# Appendix: The Landauer equality for a qubit erased into one motional mode

## A.1 The general statement

A system $S$ with a finite-dimensional Hilbert space is coupled to a reservoir $B$ with Hamiltonian $H_B$. The reservoir is called finite if $H_B$ has a discrete spectrum and the partition function $Z=\mathrm{Tr}\,e^{-\beta H_B}$ is finite at $\beta=1/k_BT>0$. This covers a finite set of levels as well as a single harmonic oscillator. Entropies are in units of $k_B$, so that $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, and primes mark final states. There are three premises.

1. The initial state is the product $\rho_S\otimes\gamma_B$, with $\gamma_B=e^{-\beta H_B}/Z$.
2. The joint evolution is unitary, $\rho'_{SB}=U(\rho_S\otimes\gamma_B)U^\dagger$. The Hamiltonian that generates $U$ may depend on time.
3. The mean energy of the reservoir is finite before and after the process.

The heat is the energy gained by the reservoir, and $\Delta S$ is the entropy lost by the system:

$$Q=\mathrm{Tr}\,H_B(\rho'_B-\gamma_B),\qquad \Delta S=S(\rho_S)-S(\rho'_S).$$

The final mutual information, and the relative entropy of the final reservoir state with respect to the initial one, are

$$I=S(\rho'_S)+S(\rho'_B)-S(\rho'_{SB}),\qquad D=\mathrm{Tr}\,\rho'_B(\ln\rho'_B-\ln\gamma_B).$$

A unitary map preserves the spectrum, so $S(\rho'_{SB})=S(\rho_S)+S(\gamma_B)$, and therefore

$$S(\rho'_B)-S(\gamma_B)=\Delta S+I. \tag{A1}$$

Inserting $\ln\gamma_B=-\beta H_B-\ln Z$ into $D$ and into $S(\gamma_B)$ gives $D=\beta Q-[S(\rho'_B)-S(\gamma_B)]$. Together with (A1) this is the Landauer equality,

$$\boxed{\beta Q=\Delta S+I+D.} \tag{A2}$$

Here $T$ is the temperature of the initial reservoir state; the final state need not be thermal. By Klein's inequality a relative entropy is non-negative and vanishes if and only if its two arguments coincide. Since $I$ is the relative entropy of $\rho'_{SB}$ with respect to $\rho'_S\otimes\rho'_B$, both $I$ and $D$ are non-negative, and $\beta Q\ge\Delta S$.

**The bound is not attained when $\Delta S>0$.** Equality requires $I=D=0$, that is, $\rho'_{SB}=\rho'_S\otimes\gamma_B$. Unitarity then gives

$$\mathrm{Tr}\,(\rho'_S)^k\;\mathrm{Tr}\,\gamma_B^k=\mathrm{Tr}\,\rho_S^k\;\mathrm{Tr}\,\gamma_B^k$$

for every positive integer $k$. For a finite reservoir $0<\mathrm{Tr}\,\gamma_B^k\le1$, so this factor cancels. The traces of all powers fix the spectrum of a finite matrix, hence $\rho'_S$ and $\rho_S$ have the same eigenvalues and $\Delta S=0$. A process that erases $\Delta S/\ln2>0$ bits thus deposits strictly more than $k_BT\ln2$ per erased bit.

**Complete erasure is a limit.** If $\rho_S$ has full rank, $\rho_S\otimes\gamma_B$ has no null vector, and neither has $\rho'_{SB}$. A pure final state of a qubit would make every product vector with the orthogonal qubit state a null vector. A maximally mixed qubit therefore ends with $\Delta S<\ln2$.

## A.2 One qubit and one mode

The model describes a trapped $^{40}\mathrm{Ca}^+$ ion by two internal levels, $|{\downarrow}\rangle$ and $|{\uparrow}\rangle$, and one harmonic motional mode. The mode is the whole reservoir, with $H_B=\hbar\omega\,a^\dagger a$ and number states $|n\rangle$. There is no spontaneous emission and no other environment. With

$$b=\beta\hbar\omega,\qquad x=e^{-b},$$

the initial populations and the mean occupation of the mode are

$$p_n=(1-x)x^n,\qquad \bar n=\frac{x}{1-x}.$$

The qubit starts maximally mixed, with entropy $\ln2$. The target of the erasure is $|{\downarrow}\rangle$, and the error $\varepsilon$ is the final population of $|{\uparrow}\rangle$.

A classical laser field drives the red motional sideband. The model is defined by the sideband Hamiltonian, taken to first order in the Lamb–Dicke parameter $\eta$ and in the rotating-wave approximation:

$$H(t)=\hbar\delta(t)\,|{\uparrow}\rangle\langle{\uparrow}|+\hbar g\left(a^\dagger|{\downarrow}\rangle\langle{\uparrow}|+a\,|{\uparrow}\rangle\langle{\downarrow}|\right). \tag{A3}$$

Here $\delta$ is the sideband frequency minus the laser frequency, $g=\eta\Omega/2$ with carrier Rabi frequency $\Omega$, and $\eta=(2\pi/\lambda)\sqrt{\hbar/2m\omega}$ for an ion of mass $m$ and light of wavelength $\lambda$ directed along the mode axis. The rotating frame of (A3) differs from the laboratory frame by a unitary on the qubit and by $e^{-iH_Bt/\hbar}$ on the mode. These change none of the four terms in (A2).

The Hamiltonian conserves $a^\dagger a+|{\uparrow}\rangle\langle{\uparrow}|$. The state $|{\downarrow},0\rangle$ is uncoupled, and the remaining states form doublets $\{|{\uparrow},n\rangle,|{\downarrow},n+1\rangle\}$ with coupling $\hbar g\sqrt{n+1}$. Let $w_n$ be the probability of transfer within doublet $n$. Because the initial state is diagonal, the final populations are $P_{\downarrow,0}=p_0/2$ and

$$P_{\uparrow,n}=\tfrac12\left[(1-w_n)p_n+w_np_{n+1}\right],\qquad P_{\downarrow,n+1}=\tfrac12\left[w_np_n+(1-w_n)p_{n+1}\right].$$

A coherence within a doublet connects states that differ in both the qubit label and the mode label. It drops out of either partial trace, so both reduced states are diagonal. With $p_{n+1}=xp_n$, $\bar w=\sum_nw_np_n$ and the convention $w_{-1}=0$, their populations are given by

$$\varepsilon=\tfrac12-\tfrac12(1-x)\bar w,\qquad p'_n=p_n\left[1+\tfrac12(1-x)\left(\frac{w_{n-1}}{x}-w_n\right)\right]. \tag{A4}$$

By the conservation law, the mode gains one quantum for each unit of population removed from $|{\uparrow}\rangle$. Hence

$$\beta Q=b\left(\tfrac12-\varepsilon\right),\qquad \Delta S=\ln2-h(\varepsilon), \tag{A5}$$

where $h(q)=-q\ln q-(1-q)\ln(1-q)$ is the binary entropy.

## A.3 Full exchange in closed form

According to (A4), the error is smallest when $w_n=1$ for all $n$. This full exchange is the slow limit of a frequency sweep. For constant $g$ and $\delta=\kappa t$, with $\kappa>0$ and $t$ running from $-\infty$ to $\infty$, the Landau–Zener formula gives

$$w_n=1-\exp\left[-2\pi g^2(n+1)/\kappa\right].$$

Since $w_n\ge w_0$, the probabilities tend to 1 uniformly in $n$ as $\kappa\to0$. The evolution then permutes the basis states up to phases, and the final joint state is diagonal:

$$P_{\downarrow,0}=\tfrac12p_0,\qquad P_{\downarrow,n+1}=\tfrac12p_n,\qquad P_{\uparrow,n}=\tfrac12p_{n+1}.$$

Each term of (A2) can now be evaluated from its own definition.

**Heat and entropy loss.** With $\bar w=1$, (A4) and (A5) give

$$\varepsilon=\frac x2,\qquad \beta Q=\frac b2(1-x),\qquad \Delta S=\ln2-h\!\left(\frac x2\right). \tag{A6}$$

**Relative entropy.** The ratio $p'_n/p_n$ takes two values: $(1+x)/2$ for $n=0$, and $(1+x^2)/2x=\cosh b$ for $n\ge1$. The final weights of these two sectors are

$$u=p'_0=\frac{1-x^2}{2},\qquad v=\sum_{n\ge1}p'_n=\frac{1+x^2}{2},$$

with $u+v=1$. The sum $D=\sum_np'_n\ln(p'_n/p_n)$ thus has two contributions:

$$D=u\ln\frac{1+x}{2}+v\ln\cosh b. \tag{A7}$$

**Mutual information.** For a diagonal joint state, $I$ is the entropy of the qubit minus its mean entropy conditional on $n$. The conditional probability $P_{\uparrow,n}/p'_n$ equals $x/(1+x)$ for $n=0$ and $x^2/(1+x^2)$ for $n\ge1$. Therefore

$$I=h\!\left(\frac x2\right)-u\,h\!\left(\frac{x}{1+x}\right)-v\,h\!\left(\frac{x^2}{1+x^2}\right). \tag{A8}$$

For $0<x<1$ the two conditional probabilities differ, so $I>0$. Also $p'_0\ne p_0$, so $D>0$.

**Comparison with the general equality.** The identity

$$h\!\left(\frac{z}{1+z}\right)=\ln(1+z)-\frac{z\ln z}{1+z},$$

used for $z=x$ and $z=x^2$ with $\ln x=-b$, turns (A6)–(A8) into

$$\Delta S+I=\ln2-u\ln(1+x)-v\ln(1+x^2)-\frac b2(x+x^2),$$

$$D=-\ln2+u\ln(1+x)+v\ln(1+x^2)+\frac b2(1+x^2).$$

The logarithms cancel in the sum, which leaves $b(1-x)/2$. This is the value of $\beta Q$ found in (A6) by counting quanta, in agreement with (A2).

**Limits.** For a hot mode, $b\to0$, expansion up to terms of order $b^4$ gives

$$\beta Q\simeq\frac{b^2}{2}-\frac{b^3}{4},\qquad \Delta S\simeq\frac{b^2}{2}-\frac{b^3}{2},\qquad I\simeq D\simeq\frac{b^3}{8}.$$

The ratio $\beta Q/\Delta S$ tends to 1, but the erased entropy tends to zero with it. At leading order the excess heat is shared equally between correlations and the disturbance of the reservoir.

For a cold mode, $b\to\infty$, one has $\Delta S\to\ln2$, $I\to0$ and $D-(b/2-\ln2)\to0$. The excess heat then resides in $D$. Eliminating $b$ from (A6) gives

$$\beta Q=\left(\tfrac12-\varepsilon\right)\ln\frac{1}{2\varepsilon},$$

which diverges as $\varepsilon\to0$. At fixed $\omega$ the heat itself tends to $\hbar\omega/2$, while $k_BT$ tends to zero.

## A.4 Numerical values

The table evaluates (A6)–(A8) for the full exchange. Its last column is the one-mode bound derived in Section A.5.

| $b$ | $\varepsilon$ | $\Delta S$ | $I$ | $D$ | $\Delta S+I+D$ | $\beta Q$ | $e^{\Delta S}-1$ |
|---|---|---|---|---|---|---|---|
| 0.2 | 0.40937 | 0.01652 | 0.00067 | 0.00093 | 0.01813 | 0.01813 | 0.01666 |
| 1 | 0.18394 | 0.21583 | 0.01822 | 0.08201 | 0.31606 | 0.31606 | 0.24089 |
| 2 | 0.06767 | 0.44558 | 0.02237 | 0.39671 | 0.86466 | 0.86466 | 0.56140 |
| 4 | 0.00916 | 0.64105 | 0.00555 | 1.31676 | 1.96337 | 1.96337 | 0.89848 |
| 8 | 0.00017 | 0.69152 | 0.00012 | 3.30702 | 3.99866 | 3.99866 | 0.99675 |

The function $\beta Q$ increases with $b$ and passes $\ln2$ at $b$ = 1.70, where 0.558 of a bit is erased. For smaller $b$ the heat lies below $k_BT\ln2$, while the heat per erased bit stays above it.

For a dimensional example, take an assumed mode frequency $\omega/2\pi$ = 1 MHz and an initial temperature of 20 μK. The results that follow belong to the model with its assumed parameters. They are $b$ = 2.40 and $\bar n$ = 0.0998, and the full exchange erases 0.734 of a bit at a heat $Q$ = 3.01 × 10⁻²⁸ J. The heat per erased bit is 1.49 $k_BT$, to be compared with $k_BT\ln2$ = 0.693 $k_BT$.

A resonant pulse gives a final state that has coherences. Set $\delta=0$ for a time $t_p=\pi/2g$, which exchanges the lowest doublet completely. The Rabi formula gives

$$w_n=\sin^2\!\left(\frac\pi2\sqrt{n+1}\right).$$

With $m$ = 40 amu, an assumed wavelength $\lambda$ = 700 nm and an assumed Rabi frequency $\Omega/2\pi$ = 100 kHz, one finds $\eta$ = 0.101 and $t_p$ = 49.6 μs.

The reduced states follow from (A4), and $Q$ and $\Delta S$ from (A5). The relative entropy is again $\sum_np'_n\ln(p'_n/p_n)$. Each $2\times2$ block of the joint state keeps its eigenvalues $p_n/2$ and $p_{n+1}/2$, so

$$I=h(\varepsilon)-\sum_np'_n\ln p'_n-\ln2+\sum_np_n\ln p_n.$$

With the sums carried to $n=30$, the two protocols compare as follows at the same $b$.

| Protocol | $\varepsilon$ | $\Delta S$ | $I$ | $D$ | $\Delta S+I+D$ | $\beta Q$ |
|---|---|---|---|---|---|---|
| Full exchange | 0.0454 | 0.5085 | 0.0187 | 0.5638 | 1.0909 | 1.0909 |
| Resonant pulse | 0.0623 | 0.4599 | 0.0235 | 0.5669 | 1.0503 | 1.0503 |

The pulse has $\bar w$ = 0.963. It deposits less heat and removes less entropy than the full exchange, and its heat per erased bit is higher, at 1.58 $k_BT$. Both protocols satisfy (A2).

## A.5 A bound for any unitary on one mode

The gap between $\beta Q$ and $\Delta S$ has a lower bound that does not depend on the protocol. A thermal oscillator state with mean occupation $\nu$ has the entropy

$$s(\nu)=(\nu+1)\ln(\nu+1)-\nu\ln\nu.$$

Let $\bar n'$ be the final mean occupation after an arbitrary unitary that satisfies the premises of Section A.1. Klein's inequality, applied to $\rho'_B$ and the thermal state of the same mean occupation, gives $S(\rho'_B)\le s(\bar n')$. With (A1),

$$\Delta S+I\le s(\bar n')-s(\bar n). \tag{A9}$$

Write $y=ds/d\nu=\ln(1+1/\nu)$. Then $d^2s/d\nu^2=-1/[\nu(\nu+1)]=-4\sinh^2(y/2)$, and

$$\frac{d^2e^{s}}{d\nu^2}=e^{s}\left[y^2-4\sinh^2\frac y2\right]<0,$$

because $\sinh(y/2)>y/2$ for $y>0$. The function $e^{s(\nu)}$ is concave and lies below its tangent at $\nu=\bar n$, where $y=b$. Since $\beta Q=b(\bar n'-\bar n)$, this reads

$$e^{s(\bar n')}\le e^{s(\bar n)}\,(1+\beta Q).$$

Combining it with (A9) gives

$$\beta Q\ge e^{\Delta S+I}-1\ge e^{\Delta S}-1. \tag{A10}$$

For $\Delta S\ge0$, the two correction terms in (A2) therefore obey

$$I+D\ge e^{\Delta S}-1-\Delta S\ge\tfrac12(\Delta S)^2.$$

As the erasure of a maximally mixed qubit approaches completion, $\Delta S\to\ln2$ and the right-hand side of (A10) tends to 1. For a reservoir that consists of one initially thermal harmonic mode, at any frequency and temperature, the lower bound on the heat thus tends to $k_BT$, which exceeds $k_BT\ln2$ by the factor $1/\ln2$ = 1.44.

The heat $\beta Q$ of the full exchange, from (A6) with $b$ increasing along the curve, is plotted against the erased entropy together with the one-mode bound (A10) and the Landauer bound $\beta Q=\Delta S$. The three curves merge when little is erased, but toward one full bit the two bounds tend to 1 and $\ln2$, while the heat of the full exchange diverges. The point marks the resonant pulse at $b$ = 2.40, which deposits more heat, in units of $k_BT$, than a full exchange that erases the same entropy.

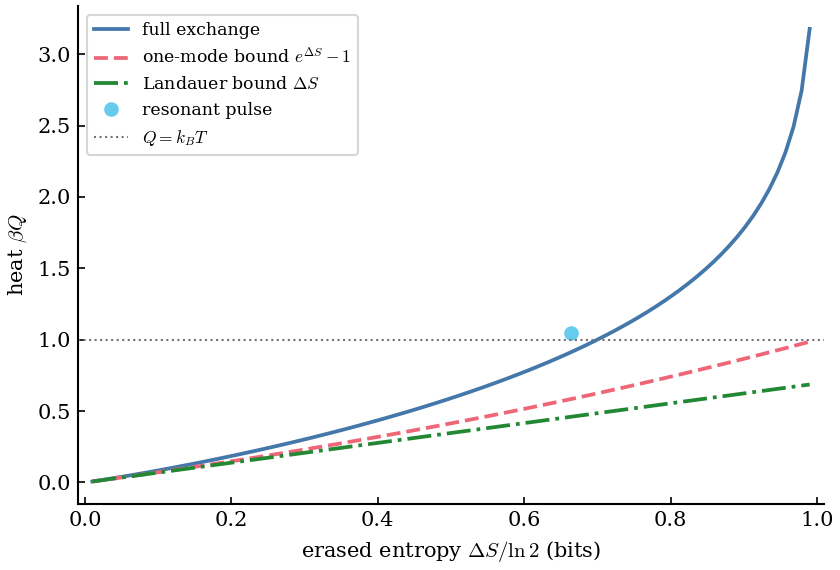

